## Water runaway threshold in a flowing HF reactor

Hydrogen fluoride vapour removes silicon dioxide by the net reaction

$$\mathrm{SiO_2(s)+4\,HF(g)\rightarrow SiF_4(g)+2\,H_2O(g)} .$$

In the model used here, water speeds up the reaction that produces it. The problems below find the gas flow needed to keep this feedback bounded.

**Premises and conventions.**

- The reactor is ideally stirred: each concentration is uniform and equals its value in the outlet.
- Temperature, pressure and gas volume $V$ are constant. The volumetric flow $Q$, measured at reactor temperature and pressure, is the same at inlet and outlet.
- The exposed oxide area $A$ stays constant while oxide remains. Water leaves the gas through the outlet alone and does not accumulate on surfaces.
- Water has concentration $c_w$ in the reactor and $c_{\rm in}$ in the feed. With HF in excess, the molar oxide removal flux is $J=kc_w$, in moles of $\mathrm{SiO_2}$ per area and time. The coefficient $k$ is constant and has the dimension of a velocity.

### Problem 1. The water source

(a) Verify the stoichiometry and find the net molar rate at which the surface supplies water. (b) Express the rate of thickness loss through the molar volume $v_m$ of the oxide.

**Solution.** (a) Each side of the reaction contains one Si, two O, four H and four F atoms. Removing one mole of oxide therefore yields two moles of water. This is the net yield, so water that takes part in intermediate steps and is released again is already accounted for. The oxide is removed at the molar rate $AJ=Akc_w$, and the water source is

$$S_w=2Akc_w .$$

The factor 2 belongs to the definition of $k$ through the oxide flux. If a coefficient $k'$ were defined through the water flux instead, then $k'=2k$ and the source would read $Ak'c_w$.

(b) In a time $dt$, an area $A$ loses $AJ\,dt$ moles, which occupy the volume $v_mAJ\,dt$. Division by $A\,dt$ gives the thickness loss rate

$$u=v_mkc_w .$$

A rise in water concentration thus raises the etch rate in the same proportion.

### Problem 2. Steady state and threshold

Set up the water balance. Find its steady states for $c_{\rm in}>0$ and decide which of them are physically admissible. Treat $c_{\rm in}=0$ separately.

**Solution.** The feed brings in $Qc_{\rm in}$, the outlet carries away $Qc_w$, and the surface supplies $2Akc_w$. Hence

$$V\frac{dc_w}{dt}=Q(c_{\rm in}-c_w)+2Akc_w
=Qc_{\rm in}-(Q-2Ak)c_w .$$

Define the threshold flow and the feedback ratio,

$$Q_c=2Ak,\qquad \beta=\frac{2Ak}{Q}=\frac{Q_c}{Q}.$$

Setting the derivative to zero gives $(1-\beta)c_w=c_{\rm in}$. For $c_{\rm in}>0$ there are three cases.

- If $Q>Q_c$, then $\beta<1$ and there is one positive steady state,

$$c_s=\frac{c_{\rm in}}{1-2Ak/Q}.$$

- If $Q=Q_c$, the condition becomes $0=c_{\rm in}$, which has no solution.
- If $Q<Q_c$, the algebraic solution is finite but negative. A concentration cannot be negative, so this solution is not admissible.

The linear model therefore has an admissible steady state if and only if $Q>2Ak$.

For $c_{\rm in}=0$ the condition is $(1-\beta)c_w=0$. The dry state $c_w=0$ is then steady at every flow. At $Q=Q_c$ every constant non-negative $c_w$ is steady, because outflow and production balance for any amount of water.

### Problem 3. What happens in time

Solve the balance for the initial value $c_w(0)=c_0\ge0$, with $c_{\rm in}>0$. Show that the loss of the steady state is a runaway, and find the response time above the threshold.

**Solution.** Let $\lambda=(Q-Q_c)/V$. The balance becomes

$$\frac{dc_w}{dt}+\lambda c_w=\frac{Qc_{\rm in}}{V}.$$

Multiplication by $e^{\lambda t}$ turns the left side into the derivative of $c_we^{\lambda t}$. Integration from $0$ to $t$ gives, for $\lambda\ne0$,

$$c_w(t)=c_0e^{-\lambda t}+\frac{Qc_{\rm in}}{V\lambda}\left(1-e^{-\lambda t}\right).$$

**Above the threshold**, $\lambda>0$. The exponentials decay and $c_w\to Qc_{\rm in}/(V\lambda)=c_s$. The response time is

$$\tau=\frac1\lambda=\frac{V}{Q-Q_c}=\frac{V/Q}{1-\beta}.$$

The mean gas residence time $V/Q$ is lengthened by the same factor $1/(1-\beta)$ that multiplies the inlet water concentration. On approach to the threshold from above, both the steady concentration and the response time diverge.

**At the threshold**, the limit $\lambda\to0$ gives

$$c_w(t)=c_0+\frac{Qc_{\rm in}}{V}t .$$

Production cancels outflow, and the water supplied by the feed accumulates linearly.

**Below the threshold**, put $\gamma=-\lambda=(Q_c-Q)/V>0$. Then

$$c_w(t)=\left(c_0+\frac{Qc_{\rm in}}{V\gamma}\right)e^{\gamma t}-\frac{Qc_{\rm in}}{V\gamma}.$$

The coefficient of the growing exponential is positive even for $c_0=0$. Within the linear model the concentration grows without bound.

### Problem 4. Counting generations of water

Derive the threshold again by following the descendants of one water molecule. Then find how sensitive the steady concentration is to $k$, and the flow that limits the amplification $G=c_s/c_{\rm in}$ to a chosen value greater than 1.

**Solution.** In a stirred reactor a molecule leaves with probability $Q/V$ per unit time. Its residence time $t$ has the probability density $(Q/V)e^{-Qt/V}$. The source $2Akc_w$ acts on $Vc_w$ moles of water in the gas, so each molecule accounts on average for $2Ak/V$ new molecules per unit time. During its stay it accounts for

$$\int_0^\infty\frac QV e^{-Qt/V}\,\frac{2Ak}{V}t\,dt=\frac{2Ak}{Q}=\beta$$

direct descendants on average. These have $\beta^2$ descendants in turn, and so on. All generations have the same mean residence time, so their contributions to the steady concentration add as

$$c_s=c_{\rm in}\left(1+\beta+\beta^2+\cdots\right)=\frac{c_{\rm in}}{1-\beta},\qquad \beta<1 .$$

For $\beta\ge1$ the sum diverges. The threshold is the point at which each water molecule replaces itself once before it leaves.

Differentiation of $\ln c_s=\ln c_{\rm in}-\ln(1-\beta)$, with $\beta$ proportional to $k$, gives the relative sensitivity

$$\frac{\partial\ln c_s}{\partial\ln k}=\frac{\beta}{1-\beta}=G-1 .$$

The same expression holds for the area $A$; for the flow $Q$ the sign is reversed. Solving $G=1/(1-Q_c/Q)$ for the flow gives

$$Q=\frac{G}{G-1}\,Q_c .$$

An amplification of 2 thus requires twice the threshold flow. At that point a small relative change in $k$ produces an equal relative change in $c_s$.

### Problem 5. Where a finite HF supply stops the growth

Unlimited growth follows from the premise of excess HF. Replace it by the model flux

$$J=kc_w\frac{h}{h_{\rm in}},$$

where $h$ is the HF concentration in the reactor and $h_{\rm in}>0$ its feed value. Keep $Q$ constant and let the reactor start with the feed composition. Show that a single steady state is now reached at every flow, and identify what remains of the threshold.

**Solution.** Four moles of HF are consumed per mole of oxide, so

$$V\frac{dc_w}{dt}=Q(c_{\rm in}-c_w)+2AJ,\qquad
V\frac{dh}{dt}=Q(h_{\rm in}-h)-4AJ .$$

Adding twice the first equation to the second eliminates $J$. The sum $h+2c_w$ obeys a balance without reaction. Since it starts at its feed value, it stays there:

$$h+2c_w=h_{\rm in}+2c_{\rm in}.$$

Let $y=1-h/h_{\rm in}$ be the consumed fraction of HF, and let $\varepsilon=2c_{\rm in}/h_{\rm in}>0$. Then

$$c_w=\frac{h_{\rm in}}2(\varepsilon+y),\qquad
\frac VQ\frac{dy}{dt}=F(y)=\beta(\varepsilon+y)(1-y)-y .$$

The function $F$ is a concave quadratic with $F(0)=\beta\varepsilon>0$ and $F(1)=-1<0$. It therefore has one zero $y_s$ between 0 and 1. It is positive for $0\le y<y_s$ and negative for $y_s<y\le1$, so $y$ approaches $y_s$. Solving $F=0$ for the positive root gives

$$y_s=\frac{\beta-1-\beta\varepsilon+\sqrt{(\beta-1-\beta\varepsilon)^2+4\beta^2\varepsilon}}{2\beta}.$$

For a feed with little water, $\varepsilon\to0$, the leading behaviour is

$$y_s\simeq
\begin{cases}
\beta\varepsilon/(1-\beta), & \beta<1,\\
\sqrt{\varepsilon}, & \beta=1,\\
1-1/\beta, & \beta>1.
\end{cases}$$

The first line reproduces the linear result: inserted into $c_w=h_{\rm in}(\varepsilon+y_s)/2$, it gives $c_{\rm in}/(1-\beta)$. In the third line the consumed fraction no longer vanishes with the inlet water. The linear threshold thus survives as the transition from a state controlled by the water feed to a state controlled by HF consumption.

The plot below shows the consumed fraction $y_s$ against the feedback ratio $\beta$ for fixed $\varepsilon=$ 0.1, 0.01 and 0.001, together with the limit $\varepsilon\to0$. The less water the feed contains, the more closely the smooth rise approaches the limiting curve, which is zero up to $\beta=1$ and has a kink there.

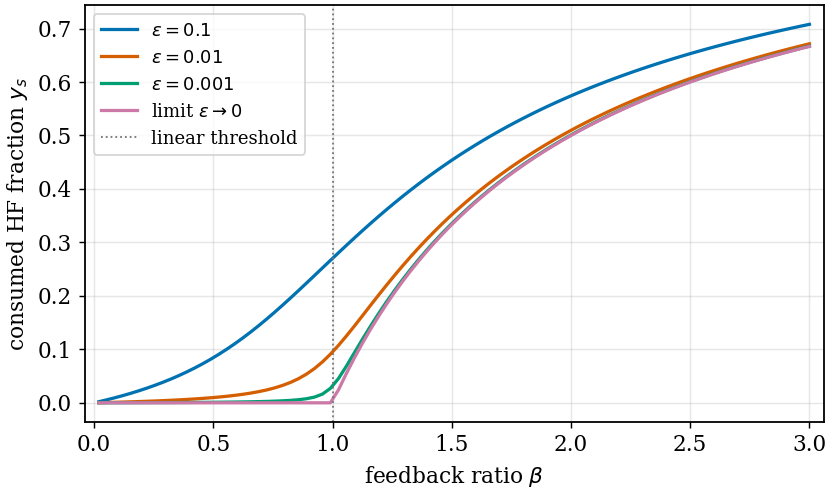

### Problem 6. A batch of 25 wafers

A reactor holds 25 wafers of 150 mm diameter. Both faces of each wafer are fully covered with oxide and exposed to the gas; edge areas are excluded from $A$. The conditions are as follows.

| Quantity | Value |
|---|---:|
| Temperature $T$ | 313 K |
| Total pressure $p$ | 15000 Pa |
| Gas volume $V$ | 0.03 m³ |
| Inlet water $c_{\rm in}$ | 0.01 mol/m³ |
| Inlet HF $h_{\rm in}$ | 1 mol/m³ |
| Rate coefficient $k$, assumed | 0.2 mm/s |
| Oxide molar volume $v_m$, assumed | 27 cm³/mol |

The rest of the feed is nitrogen, treated as inert, and the gas is ideal. The results below are those of this model system.

(a) Find the threshold flow. (b) Evaluate the linear steady state at $Q=$ 500 cm³/s and its margins. (c) Describe the start of the runaway at $Q=$ 300 cm³/s. (d) Include the finite HF supply and check the premise of constant volumetric flow.

**Solution.** (a) With $N$ wafers of diameter $d$ and two faces each,

$$A=2N\frac{\pi d^2}{4}=\frac{\pi Nd^2}{2},\qquad Q_c=2Ak=\pi Nd^2k .$$

The area is 0.884 m² and the threshold flow is

$$Q_c=353\ \mathrm{cm^3/s}.$$

This is a flow at reactor conditions. The corresponding molar feed is $pQ_c/(R_gT)=$ 0.00204 mol/s, where $R_g$ is the gas constant. If oxide covered one face of each wafer instead of two, both values would be halved.

(b) At 500 cm³/s the feedback ratio is $\beta=$ 0.707, so a steady state exists. The amplification is $G=$ 3.41, which gives

$$c_s=0.0341\ \mathrm{mol/m^3}.$$

The thickness loss on each face is $v_mkc_s$, or 11.1 nm in one minute. The response time is 205 s, compared with a residence time of 60 s.

Three margins follow from $\beta<1$:

- **Load.** At this flow the threshold corresponds to $N=Q/(\pi d^2k)=$ 35.4. The largest whole number of wafers below it is 35.
- **Rate coefficient.** The threshold is reached when $k$ rises by the factor $Q/Q_c=$ 1.41. A rise of one fifth already changes the amplification from 3.41 to 6.59.
- **Pressure.** At fixed molar feed and temperature, $Q$ is proportional to $1/p$. With $k$ held fixed, the threshold is reached at a pressure of 2.12 × 10⁴ Pa.

To limit the amplification to 2, the flow must be $2Q_c=$ 707 cm³/s.

(c) At 300 cm³/s the feedback ratio is 1.18, above 1. The linear model has no admissible steady state, and its growth time is $1/\gamma=V/(Q_c-Q)=$ 561 s. For a start at $c_0=c_{\rm in}$, the solution of Problem 3 becomes

$$\frac{c_w(t)}{c_{\rm in}}=\frac{Q_ce^{\gamma t}-Q}{Q_c-Q}.$$

The concentration reaches three times its inlet value at

$$t_3=\frac1\gamma\ln\frac{3(Q_c-Q)+Q}{Q_c}=148\ \mathrm{s}.$$

(d) The feed has $\varepsilon=$ 0.0200. The formula of Problem 5 gives the last two columns of the table.

| $Q$ (cm³/s) | $\beta$ | Linear $c_s$ (mol/m³) | $c_w$ with finite HF (mol/m³) | HF consumed (%) |
|---:|---:|---:|---:|---:|
| 500 | 0.707 | 0.0341 | 0.0310 | 4.20 |
| 353 | 1 | none | 0.0759 | 13.2 |
| 300 | 1.18 | none admissible | 0.121 | 22.1 |

The finite supply lowers the concentration in the first row and replaces the divergence by bounded values in the other two.

The reaction converts four moles of gas into three. One mole of gas is therefore lost for every four moles of HF consumed. With the total gas concentration $c_{\rm tot}=p/(R_gT)$, the relative loss of molar flow is

$$\delta=\frac{h_{\rm in}y_s}{4c_{\rm tot}} .$$

It amounts to 0.182 % at 500 cm³/s and 0.961 % at 300 cm³/s. At constant temperature and pressure these are also the relative differences between inlet and outlet volumetric flow, evaluated on the constant-flow solution.

For this batch, the condition for a bounded linear steady state is thus $Q>$ 353 cm³/s. It scales with the number of wafers, the square of their diameter and the rate coefficient. The inlet water concentration sets the level of the steady state above the threshold, but it does not enter the threshold itself.